Retention and impedance of an oxygen-storage film: a La₀.₆Sr₀.₄FeO₃₋δ layer on zirconia

PROBLEM

A model electrochemical memory cell stores its state as the oxygen content of a La₀.₆Sr₀.₄FeO₃₋δ film on a zirconia electrolyte. Zirconia passes oxide ions and blocks electrons. The top of the film carries a porous metal collector, which exchanges electrons reversibly and leaves the surface open to a gas of fixed oxygen activity.

Given conditions:
• temperature T = 423 K
• film thickness L = 50 nm
• strontium content x = 0.4 per formula unit

Assumed parameters of the model film:
• oxygen deficiency δ = 0.05
• volume per formula unit v = 0.06 nm³
• ionic conductivity σ_i = 10⁻⁷ S/cm
• electronic (hole) conductivity σ_e = 10 S/cm
• surface exchange resistance R_s = 10⁴ Ω cm²

Find:
(a) the chemical capacitance C per unit area and the chemical diffusion coefficient D;
(b) the film impedance at 1 Hz in a test structure with zirconia on both sides, and what two ion-blocking metal contacts would show instead;
(c) the impedance of the open memory cell at 0.001 Hz;
(d) the surface resistance that a capping layer must provide so that a fraction 0.1 of a small stored signal is lost in 3 × 10⁸ s at open circuit.

Conventions and premises. Resistances and capacitances refer to unit area. Signals are small and vary as exp(+iωt). The film is locally electroneutral, dielectric displacement current is left out, and each carrier is driven by the gradient of its own electrochemical potential. Ion transfer between film and zirconia has no resistance. Impedances refer to the film and its surface; the resistances of the electrolyte and the counter electrode are excluded.

SOLUTION

Step 1. Two rails and the capacitor between them

The mobile carriers are oxygen vacancies, with charge +2e, and holes, with charge +e. Express their electrochemical potentials as voltages:

φ_i = μ̃_V/(2e),  φ_e = μ̃_h/e.

An engineer can read these as two resistive rails, one for ions and one for holes. In the difference u = φ_i − φ_e the electric potential cancels:

u = μ/(2e), with μ = μ_V − 2μ_h.

So u depends on composition alone. If c is the vacancy concentration, the ionic charge density changes by 2e dc, and electroneutrality makes the hole charge change by the opposite amount. The stored charge per volume and per volt is 2e dc/du = (2e)²/(dμ/dc). For a film of thickness L,

C = 4e²L/(dμ/dc).

With amounts in moles, e becomes the Faraday constant F and μ is taken per mole.

Now a model for μ is needed. Let vacancies be distributed at random over three oxygen sites per formula unit, and holes over one iron site, without interactions. Charge balance against the strontium acceptors gives h = x − 2δ holes per formula unit. Apart from constants,

μ_V = kT ln[δ/(3 − δ)],  μ_h = kT ln[h/(1 − h)].

Since c = δ/v and dh/dδ = −2, differentiation gives

dμ/dc = v kT Γ,
Γ = 1/δ + 1/(3 − δ) + 4/h + 4/(1 − h).

Here h = 0.300 and Γ = 39.4.

(a) Capacitance and diffusion coefficient

Write C = 4eL/[v (kT/e) Γ] and insert the data:

C = 4 × (1.60 × 10⁻¹⁹ C) × (5.00 × 10⁻⁶ cm) / [(6.00 × 10⁻²³ cm³) × (0.0365 V) × 39.4]
C = 0.0372 F/cm².

The rail resistances are

R_i = L/σ_i = 50.0 Ω cm²,
R_e = L/σ_e = 5.00 × 10⁻⁷ Ω cm².

A composition change needs both carriers to move, so their resistances add: R_t = R_i + R_e. Step 2 shows that the resulting diffusion coefficient is

D = L²/(R_t C) = (5.00 × 10⁻⁶ cm)² / [(50.0 Ω cm²) × (0.0372 F/cm²)]
D = 1.34 × 10⁻¹¹ cm²/s,

because Ω × F = s.

Step 2. The rail equations

Let ξ = x′/L run from 0 to 1 through the film, where x′ is the depth coordinate. I_i and I_e are the ionic and electronic current densities, and their sum I is the same at every depth. Then

dφ_i/dξ = −R_i I_i,
dφ_e/dξ = −R_e (I − I_i),
dI_i/dξ = −iωC u.

Subtracting the first two gives

du/dξ = R_e I − R_t I_i.

Differentiate the third equation and insert this result:

d²I_i/dξ² = q² (I_i − f I),

with q² = iωR_t C and f = R_e/R_t.

Since q² = iωL²/D, this is a diffusion equation with the D stated above. Define also g = R_i/R_t = 1 − f and R_p = R_i R_e/R_t, the two rails in parallel. The contacts now fix the solution.

Step 3. Two selectively blocking contacts

Zirconia on both sides forces the whole current to be ionic at each face: I_i = I at ξ = 0 and ξ = 1. The solution is

I_i/I = f + g cosh[q(ξ − 1/2)]/cosh(q/2).

The voltage is taken between the two ends of the ionic rail, so Z = R_i ∫₀¹ (I_i/I) dξ. With s = q/2 = √(iωL²/4D), and with R_i f = R_p and R_i g = R_i − R_p,

Z = R_p + (R_i − R_p) tanh(s)/s  (electron-blocking pair).

Metal contacts that block ions and pass electrons exchange the roles of the two rails:

Z = R_p + (R_e − R_p) tanh(s)/s  (ion-blocking pair).

Both formulas start at the resistance of the unblocked carrier for ω → 0, where tanh(s)/s → 1. Both end at R_p for ω → ∞, where tanh(s)/s → 0.

(b) Test structure

At 1 Hz, |s|² = ωL²/(4D) = 2.92, and

Z = (26.3 − 20.7 i) Ω cm².

Between low and high frequency the real part falls by R_i − R_p = 50.0 Ω cm². With the ion-blocking pair the fall is R_e − R_p = R_e²/R_t = 5.00 × 10⁻¹⁵ Ω cm², which is a fraction 1.00 × 10⁻⁸ of R_e. In this model film the holes short-circuit the slow ionic rail. To read ionic transport from the impedance, choose the contacts that block the fast carrier.

Step 4. The open memory cell

At the zirconia side, ξ = 0, the current is ionic: I_i = I. At the free surface, vacancies are filled with oxygen from the gas, and the holes released go to the collector. With u measured from equilibrium with the gas, the surface obeys

u(1) = R_s I_i(1).

Take I_i/I = f + g cosh(qξ) + b sinh(qξ), which meets the condition at ξ = 0. From the third rail equation, u = −(dI_i/dξ)/(iωC). Since q/(iωC) = R_t/q, the surface condition reads

−(R_t/q)(g sinh q + b cosh q) = R_s (f + g cosh q + b sinh q),

and therefore

b = −[R_s(f + g cosh q) + (R_t/q) g sinh q] / [R_s sinh q + (R_t/q) cosh q].

The cell voltage lies between the ionic rail at ξ = 0 and the electronic rail at ξ = 1:

Z = [φ_i(0) − φ_e(1)]/I = R_i ∫₀¹ (I_i/I) dξ + u(1)/I.

Integrating, and using R_i = g R_t, gives

Z = R_p − (R_t/q)[f(g sinh q + b cosh q) + g b].

Inserting b and dividing numerator and denominator by R_t/q leads to

Z = R_p + N/M,
N = R_s[2fg + (f² + g²) cosh q] + g² R_t sinh(q)/q,
M = cosh q + iωC R_s sinh(q)/q.

For ω → 0 this becomes R_p + R_s + g R_i = R_s + R_i: the steady current crosses the film as ions and then crosses the surface.

Now let R_i and R_e tend to zero at fixed ω, R_s and C, with f and g held fixed. Then q → 0, the terms R_p and g² R_t vanish, and (f + g)² = 1. What remains is

Z = R_s/(1 + iωR_s C).

This is one resistor in parallel with one capacitor: the surface and the chemical capacitance.

(c) Numbers for the open cell

The time constant is

τ = R_s C = (10⁴ Ω cm²) × (0.0372 F/cm²) = 372 s,

and the corner frequency is 1/(2πτ) = 4.28 × 10⁻⁴ Hz. At 0.001 Hz, ωτ = 2.34, so

Z = R_s/(1 + iωτ) = (1550 − 3620 i) Ω cm².

The full formula N/M + R_p gives (1560 − 3620 i) Ω cm². The magnitude of the difference is 0.49 percent of |Z|. At this frequency the surface and C set the response of the model cell, and the film's internal resistance adds a small correction.

The full formula and the single resistor–capacitor formula give nearly the same |Z| at low frequency and through the corner, but they separate above ωR_tC = 1, at 0.0856 Hz. There the full |Z| falls more slowly, because the ionic resistance of the film limits how much of C can respond. The plot shows both magnitudes against frequency for the open cell at 423 K, with L = 50 nm and R_s = 10⁴ Ω cm².

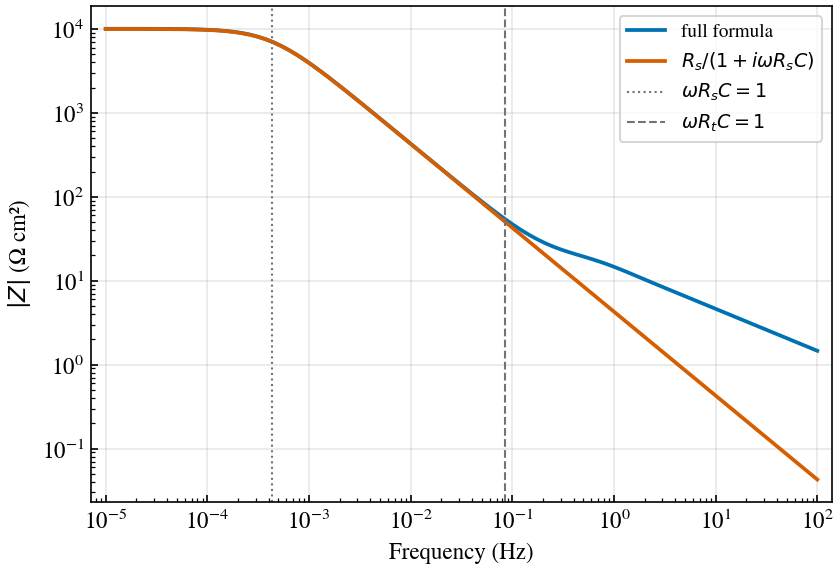

(d) Retention and the capping layer

At open circuit I = 0, and a stored signal decays in modes for which M = 0. Put q = iκ, so that iω = −κ²/(R_t C). The condition M = 0 becomes

κ tan κ = R_t/R_s.

For R_t ≪ R_s the smallest root satisfies κ² ≈ R_t/R_s, and the decay rate κ²/(R_t C) becomes 1/(R_s C). The slowest mode therefore follows

u(t) = u(0) exp[−t/(R_s C)].

Without a cap the signal falls to 1/e of its initial value in τ = 372 s.

Let a cap that stores no oxygen itself raise the surface resistance to R_cap. A lost fraction y after time t requires exp[−t/(R_cap C)] = 1 − y, hence

R_cap = t/{C ln[1/(1 − y)]}
R_cap = (3 × 10⁸ s) / [(0.0372 F/cm²) × 0.105]
R_cap = 7.65 × 10¹⁰ Ω cm².

This is 7.65 × 10⁶ times the resistance of the bare surface. Since C is proportional to L, doubling the film thickness at the same composition halves the required R_cap, as long as R_t stays far below it.